# Bond-pair position in slab D

Hi Nomvula,

For the thicker version of slab D, put each bond pair about 0.07 nm from its As atom, roughly 0.3 of the Ga–As bond length. You can take this from panel (d) without correcting for the tilt: look at the broad trough just left of the second salmon dot and measure its horizontal distance from that dot.

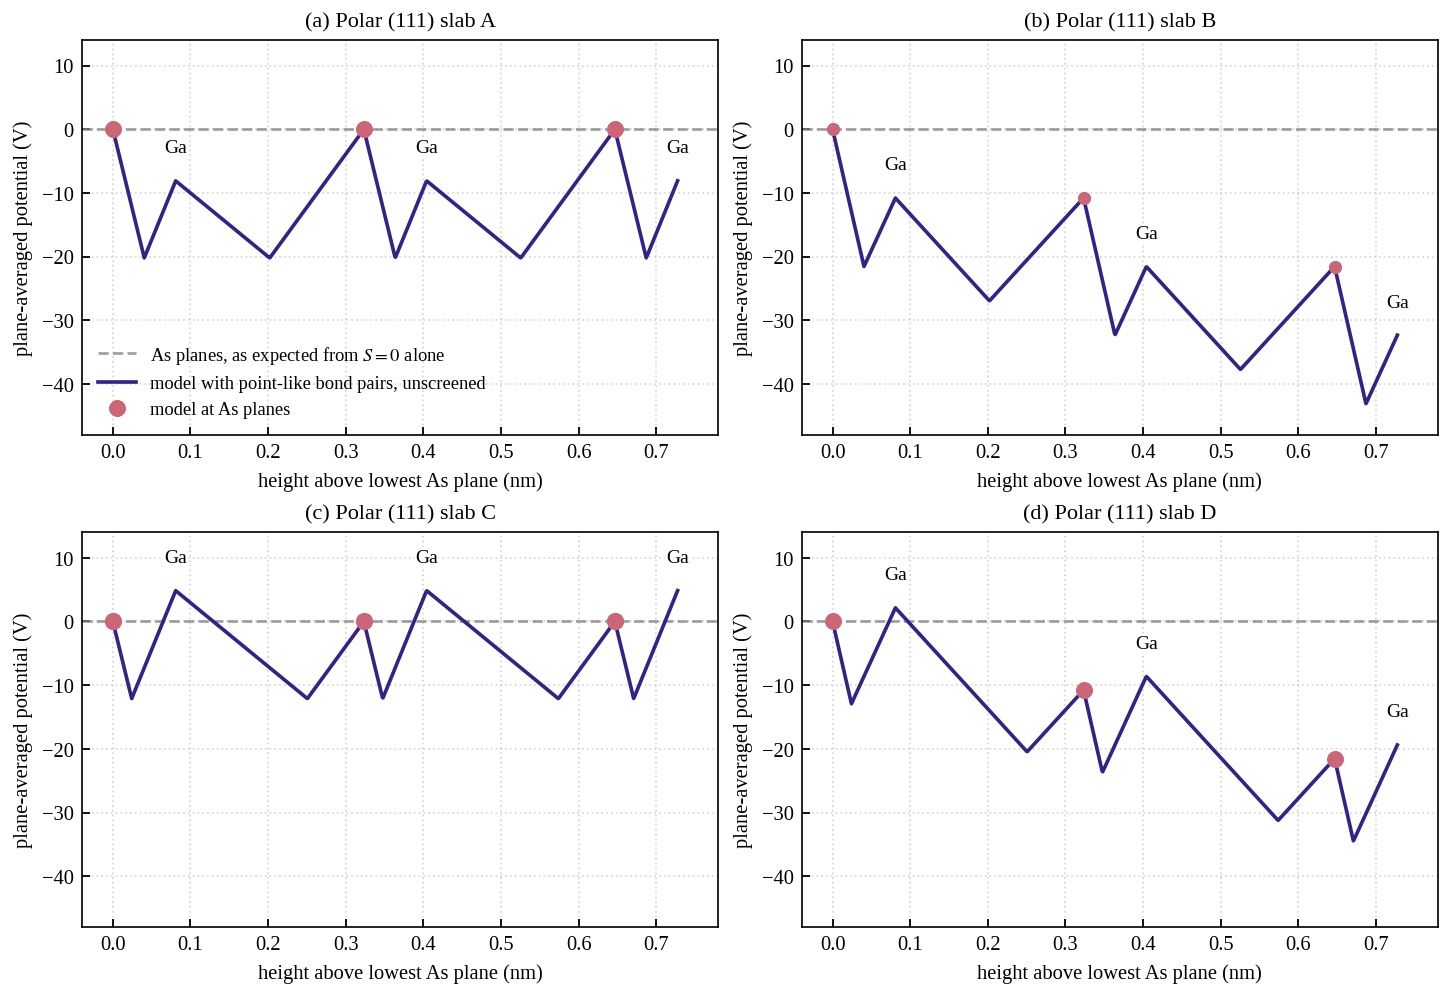

That distance is the parameter itself. In this model of GaAs(111), cores and bond pairs are point charges, so the plane average turns them into charged sheets. The potential is straight between sheets and bends only at them: peaks mark the positive cores, troughs the negative pairs. The broad trough is the pair in the vertical bond below an As atom, so it lies a full As–pair distance $s$ beneath the As plane.

The narrow trough just above each As plane gives a check. It holds the pairs of the three inclined bonds, which rise only $s/3$ because their axes make a cosine of 1/3 with the normal. Its offset from the dot should therefore be a third of the one you measured, and it is. It also bends the curve more sharply, with three pairs per cell instead of one.

The tilt does no harm because a uniform field adds a straight line to the potential. That changes every slope by the same amount but moves no bend. Compare (c) and (d): the troughs sit at the same heights above the lowest As plane, although their voltages differ. The Ga peaks are less convenient, since their voltage relative to As depends on both $s$ and the field.

Please don't adjust $s$ to remove the tilt. Slab B has its pairs at the bond midpoints, yet its As dots descend exactly as in D. The four tetrahedral bond directions sum to zero, so shifting all four pairs equally along their bonds creates no net dipole. The descent comes from the passivants: B and D carry ordinary hydrogen, with core charge $1e$, where the Ga face needs $1.25e$. If you want the thicker slab flat, change that to $1.25e$ on Ga and $0.75e$ on As, and keep $s$.

One caution on reuse: this $s$ describes the point-like pairs of an unscreened model. It isn't a measured charge centre for GaAs, and a smooth density would round off the bends we are reading.

Best,
Mateo